\section*{Question}

\textbf{How strongly does the current crowd in a round microbump pad that is fed from one side?}

I have a Cu-pillar microbump of diameter 20~$\mu$m on a thin circular pad of the same diameter. A current of 100~mA reaches the pad from one side, spreads in it, and crosses a contact layer into the pillar. For an electromigration estimate I need the largest current density in that layer, but dividing the current by the area gives me the mean. What is the smallest model that gives the ratio of peak to mean in closed form, and how does it compare with the solution for a general distribution of the feed around the rim?

\section*{Answer}

Two angular modes suffice: a symmetric one that carries the net current, and one proportional to $\cos\theta$ that shifts it toward the feed. I solve this model first, then reduce it to three polynomial basis functions, put in numbers, and compare it with a feed that has any number of harmonics.

\subsection*{Premises and conventions}

The pad is a disc of radius $a$ with uniform sheet resistance $R_s$, and its potential $V(r,\theta)$ does not vary through its thickness. The pillar is taken as an equipotential at $V=0$. The contact layer between them conducts vertically, with a uniform resistance--area product $r_v$, and carries no lateral current. Conduction is steady and ohmic at uniform temperature. The feeding line is replaced by a prescribed inward current per unit length of rim, $K_0\,g(\theta)$, where $g$ has angular mean 1 and $\theta=0$ points toward the feed.

The sheet current $\mathbf K$ in the pad and the vertical current density $j$, counted positive from pad to pillar, are
\begin{equation}
\mathbf K=-\frac{\nabla V}{R_s},\qquad j=\frac{V}{r_v}.
\end{equation}
Charge conservation, $\nabla\cdot\mathbf K=-j$, and the condition that $-K_r$ at the rim equals the inward feed give
\begin{equation}
\nabla^2V=\frac{V}{L_T^2},\qquad
\left.\frac{\partial V}{\partial r}\right|_{r=a}=R_sK_0\,g(\theta),\qquad
L_T=\sqrt{\frac{r_v}{R_s}},
\end{equation}
where $L_T$ is the transfer length. The whole bump current $I_b=2\pi aK_0$ leaves through the contact layer, so the mean density is
\begin{equation}
\bar j=\frac{I_b}{\pi a^2}=\frac{2K_0}{a}.
\end{equation}
Put $\rho=r/a$, $s=a/L_T$ and $f=j/\bar j$. From here on, $\nabla$ and the area element $dA$ refer to the unit disc. The problem becomes
\begin{equation}\label{eq:bvp}
\nabla^2f=s^2f,\qquad
\left.\frac{\partial f}{\partial\rho}\right|_{\rho=1}=\frac{s^2}{2}\,g(\theta),
\end{equation}
and the crowding factor $C$ is the maximum of $f$. It depends on $s$ and on the shape $g$, and is independent of the size and sign of the current.

The solution is unique. The difference $w$ of two solutions obeys the same differential equation with zero normal derivative, so Green's identity gives $\int(|\nabla w|^2+s^2w^2)\,dA=0$, and hence $w=0$.

\subsection*{The two-mode model}

A constant $g$ does not distinguish one side of the pad from the other, and a harmonic $\cos m\theta$ with $m\ge1$ carries no net current. A one-sided feed therefore needs at least two modes. The lowest pair is $g=1+b\cos\theta$, and the feed is nowhere outward if $|b|\le1$. The most one-sided member is
\begin{equation}\label{eq:feed}
g(\theta)=1+\cos\theta .
\end{equation}
It vanishes at the far point $\theta=\pi$ and delivers the fraction $1/2+1/\pi=0.818$ of the current through the near half of the rim.

Inserting a term $p(\rho)\cos m\theta$ into the differential equation in \eqref{eq:bvp} gives
\begin{equation}
p''+\frac{p'}{\rho}-\left(\frac{m^2}{\rho^2}+s^2\right)p=0 .
\end{equation}
This is the modified Bessel equation. Its solution that stays finite at the centre is proportional to $I_m(s\rho)$, with
\begin{equation}\label{eq:series}
I_m(x)=\sum_{k=0}^{\infty}\frac{(x/2)^{m+2k}}{k!\,(k+m)!}.
\end{equation}
The pad is rotationally symmetric, so each harmonic of the feed drives the mode with the same $m$. A harmonic of unit amplitude requires $p'(1)=s^2/2$, which fixes the radial profile and its rim value:
\begin{equation}\label{eq:mode}
p_m(\rho)=\frac{s}{2}\,\frac{I_m(s\rho)}{I_m'(s)},\qquad
z_m\equiv p_m(1)=\frac{s}{2}\,\frac{I_m(s)}{I_m'(s)} .
\end{equation}
A prime on $I_m$ denotes the derivative with respect to its argument. Since $I_0'=I_1$, the feed \eqref{eq:feed} gives
\begin{equation}\label{eq:f}
f(\rho,\theta)=\frac{s}{2}\left[\frac{I_0(s\rho)}{I_1(s)}+\frac{I_1(s\rho)}{I_1'(s)}\cos\theta\right].
\end{equation}
This satisfies both parts of \eqref{eq:bvp} with no truncation, so by uniqueness it is the solution. Its area average is 1, as required: the cosine term averages to zero, and $\int_0^1I_0(s\rho)\,\rho\,d\rho=I_1(s)/s$.

All coefficients in \eqref{eq:series} are positive, so each $p_m$ is nonnegative and increases with $\rho$. The maximum of \eqref{eq:f} therefore lies at $\rho=1$, $\theta=0$, on the rim facing the feed:
\begin{equation}\label{eq:C}
\boxed{\,C=z_0+z_1=\frac{s}{2}\left[\frac{I_0(s)}{I_1(s)}+\frac{I_1(s)}{I_1'(s)}\right]\,}
\end{equation}
The first term, $z_0$, is the crowding factor of a pad fed evenly all around. The second, $z_1$, is the addition due to the one-sided feed. At the opposite point of the rim, $f=z_0-z_1$.

\subsection*{Small and large pads}

The recurrence $I_1'=I_0-I_1/s$ expresses the second mode through the first:
\begin{equation}\label{eq:z1}
z_1=\frac{s^2}{4z_0-2}.
\end{equation}
For small $s$, dividing the series \eqref{eq:series} for $I_0$ by that for $I_1$ gives $z_0=1+s^2/8-s^4/192+O(s^6)$. Equation \eqref{eq:z1} then gives $z_1=s^2/2-s^4/8+O(s^6)$, so
\begin{equation}\label{eq:small}
C=1+\frac{5}{8}s^2-\frac{25}{192}s^4+O(s^6).
\end{equation}
The vertical current becomes uniform as $s\to0$, and four fifths of the leading excess comes from the cosine mode.

For large $s$, the asymptotic expansion
\begin{equation}\label{eq:asym}
I_m(s)=\frac{e^s}{\sqrt{2\pi s}}\left[1-\frac{4m^2-1}{8s}+O(s^{-2})\right]
\end{equation}
gives $I_0/I_1=1+1/(2s)+O(s^{-2})$. Both $z_0$ and $z_1$ are then $s/2+1/4+O(1/s)$, and
\begin{equation}\label{eq:large}
C=s+\frac12+O(1/s).
\end{equation}
To leading order the peak density is $s\bar j=2K_0/L_T=I_b/(\pi aL_T)$, which is the local rim current $2K_0$ spread over one transfer length. At fixed current and transfer length, the peak in a large pad thus falls as $1/a$, while the mean falls as $1/a^2$.

\subsection*{The same model in three basis functions}

The terms written out in \eqref{eq:small} can also be obtained without Bessel functions. Consider
\begin{equation}
W[f]=\frac12\int\left(|\nabla f|^2+s^2f^2\right)dA-\frac{s^2}{2}\int_0^{2\pi}g(\theta)\,f(1,\theta)\,d\theta .
\end{equation}
If $f$ solves \eqref{eq:bvp} and $w$ is any smooth function, Green's identity cancels the terms linear in $w$ and leaves
\begin{equation}
W[f+w]-W[f]=\frac12\int\left(|\nabla w|^2+s^2w^2\right)dA\ge0 .
\end{equation}
The solution therefore minimises $W$. Restrict the minimisation to a constant, a tilt toward the feed, and a bowl of zero mean:
\begin{equation}
f_P=u_0+u_1\,\rho\cos\theta+u_2\,(2\rho^2-1).
\end{equation}
The squares of these three functions integrate to $\pi$, $\pi/4$ and $\pi/3$. Their squared gradients integrate to $0$, $\pi$ and $8\pi$, and all cross terms vanish. With the feed \eqref{eq:feed},
\begin{equation}
\frac{W}{\pi}=\frac{s^2}{2}u_0^2+\frac12\left(1+\frac{s^2}{4}\right)u_1^2+\frac12\left(8+\frac{s^2}{3}\right)u_2^2-s^2(u_0+u_2)-\frac{s^2}{2}u_1 .
\end{equation}
Setting the three derivatives to zero gives
\begin{equation}
u_0=1,\qquad u_1=\frac{2s^2}{4+s^2},\qquad u_2=\frac{3s^2}{24+s^2}.
\end{equation}
The value $u_0=1$ means that the total current is conserved. The peak is again at $\rho=1$, $\theta=0$, where
\begin{equation}\label{eq:CP}
C_P=1+\frac{2s^2}{4+s^2}+\frac{3s^2}{24+s^2}.
\end{equation}
Expanding gives $u_1=s^2/2-s^4/8+O(s^6)$ and $u_2=s^2/8-s^4/192+O(s^6)$. Thus $C_P$ agrees with \eqref{eq:C} through order $s^4$.

It is also a lower bound. The functional splits into a symmetric part and a cosine part, which are minimised independently. At each minimum the quadratic term cancels half of the linear term. The minimum values are then $-\pi s^2/2$ times the rim amplitude for the symmetric part, and $-\pi s^2/4$ times the rim amplitude for the cosine part. Restricting the basis cannot lower a minimum, so $u_0+u_2\le z_0$ and $u_1\le z_1$, and therefore $C_P\le C$. As $s\to\infty$, $C_P$ tends to 6 while $C$ grows according to \eqref{eq:large}. Equations \eqref{eq:C} and \eqref{eq:CP} compare as follows.

\begin{center}
\begin{tabular}{cccccc}
\hline
$s$ & $z_0$ & $z_1$ & $C$ & $C_P$ & $C_P/C$\\
\hline
$1/2$ & 1.031 & 0.118 & 1.149 & 1.149 & 0.9999\\
$1$ & 1.120 & 0.403 & 1.523 & 1.520 & 0.9979\\
$2$ & 1.433 & 1.072 & 2.505 & 2.429 & 0.9696\\
$4$ & 2.316 & 2.203 & 4.519 & 3.800 & 0.8410\\
$8$ & 4.277 & 4.236 & 8.513 & 5.064 & 0.5949\\
\hline
\end{tabular}
\end{center}

\subsection*{Numbers for your bump}

The radius is $a=10~\mu\mathrm{m}$. As assumed model parameters, take $R_s=0.02~\Omega$ per square and $r_v=0.5~\Omega\,\mu\mathrm{m}^2$; the results that depend on them belong to this model pad. They give $L_T=5~\mu\mathrm{m}$ and $s=2$. A current of 100~mA corresponds to $K_0=1.59~\mathrm{mA}/\mu\mathrm{m}$ and a mean density of 31.8~kA/cm$^2$. Equation \eqref{eq:C} gives
\begin{equation}
C=1.433+1.072=2.505.
\end{equation}
The peak density is 79.7~kA/cm$^2$, compared with 20.0~kA/cm$^2$ at the centre and 11.5~kA/cm$^2$ at the far point of the rim. Feeding the same pad evenly all around would give a peak of 45.6~kA/cm$^2$. The three-function value $C_P=2.429$ is 3.0\,\% below $C$.

Doubling the diameter at fixed $I_b$, $R_s$ and $r_v$ doubles $s$. The mean density falls by a factor of 4, but the peak falls by the smaller factor $4C(s)/C(2s)=2.22$.

\subsection*{Comparison with a general feed}

Let the feed contain any finite number of harmonics,
\begin{equation}
g(\theta)=1+\sum_{m=1}^{M}\left(c_m\cos m\theta+d_m\sin m\theta\right).
\end{equation}
The sine terms have the same radial profiles \eqref{eq:mode} as the cosine terms, so superposition gives
\begin{equation}
f=p_0(\rho)+\sum_{m=1}^{M}p_m(\rho)\left(c_m\cos m\theta+d_m\sin m\theta\right).
\end{equation}
By orthogonality, the two modes of the small model keep their roles for every such feed. The mode $m=0$ carries the whole net current. The $\cos\theta$ mode fixes the displacement $\bar x$ of the centroid of the vertical current along $\theta=0$. Using $\int_0^1I_1(s\rho)\,\rho^2\,d\rho=I_2(s)/s$,
\begin{equation}
\frac{\bar x}{a}=\frac1\pi\int f\,\rho\cos\theta\,dA=c_1\,\frac{I_2(s)}{2I_1'(s)} .
\end{equation}
For the model pad with $c_1=1$, the displacement is $2.32~\mu\mathrm{m}$.

The peak, in contrast, depends on the higher harmonics. If all $d_m=0$ and all $c_m\ge0$, every term is largest at $\rho=1$, $\theta=0$, and
\begin{equation}\label{eq:gen}
C=z_0+\sum_{m=1}^{M}c_mz_m .
\end{equation}
Equation \eqref{eq:C} is the case $M=1$, $c_1=1$. For $m\ge1$, the series \eqref{eq:series} gives $z_m=s^2/(2m)+O(s^4)$. At large $s$, \eqref{eq:asym} and $2I_m'=I_{m-1}+I_{m+1}$ give $z_m/s\to1/2$. The two limits of \eqref{eq:gen} are therefore
\begin{equation}
C=1+\kappa s^2+O(s^4),\qquad
\kappa=\frac18+\sum_{m=1}^{M}\frac{c_m}{2m},\qquad
\lim_{s\to\infty}\frac{C}{s}=\frac{g(0)}{2}.
\end{equation}
A small pad weights the harmonic $m$ by $1/m$. A large pad weights all harmonics equally, so its peak follows the local rim current.

To see the size of the effect, narrow the feed by taking $g\propto(1+\cos\theta)^n$, normalised to mean 1. Expanding the powers for $n=2$ and $n=3$ gives
\begin{equation}
\tfrac23(1+\cos\theta)^2=1+\tfrac43\cos\theta+\tfrac13\cos2\theta ,
\end{equation}
\begin{equation}
\tfrac25(1+\cos\theta)^3=1+\tfrac32\cos\theta+\tfrac35\cos2\theta+\tfrac1{10}\cos3\theta .
\end{equation}
The last two columns below are evaluated for the model pad, where $z_2=0.764$ and $z_3=0.575$. They show the contribution of the two lowest modes and the full sum \eqref{eq:gen}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $\kappa$ & $\lim C/s$ & $z_0+c_1z_1$ & $C$\\
\hline
$1$ & $5/8$ & $1$ & 2.505 & 2.505\\
$2$ & $7/8$ & $4/3$ & 2.862 & 3.117\\
$3$ & $25/24$ & $8/5$ & 3.041 & 3.557\\
\hline
\end{tabular}
\end{center}

Every $z_m$ is positive. The two-mode formula \eqref{eq:C} is therefore the crowding factor for the feed $1+\cos\theta$, and at every $s$ it is a lower bound for any cosine feed with $c_1\ge1$ and nonnegative higher coefficients, including these two narrower ones.

The plot below shows the crowding factor against $s$ for the feed $1+\cos\theta$, the two narrower feeds and an even feed, with the model pad marked at $s=2$. All four curves start from 1 and become straight lines of slope $g(0)/2$ in a large pad, and the two-mode result stays below those of the narrower feeds. The three-function value $C_P$ follows the two-mode result closely up to about the size of the model pad and then falls increasingly short of it.

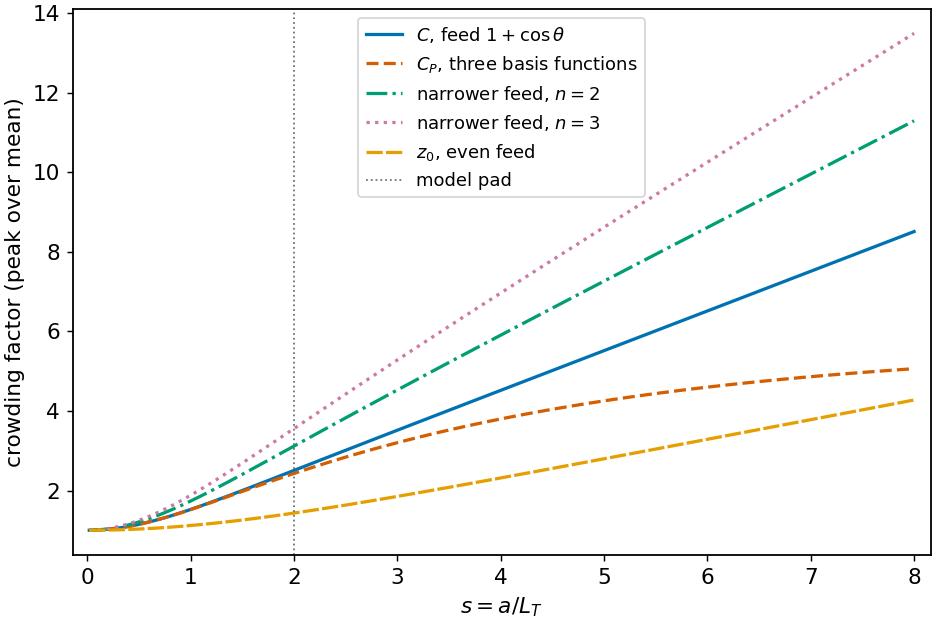

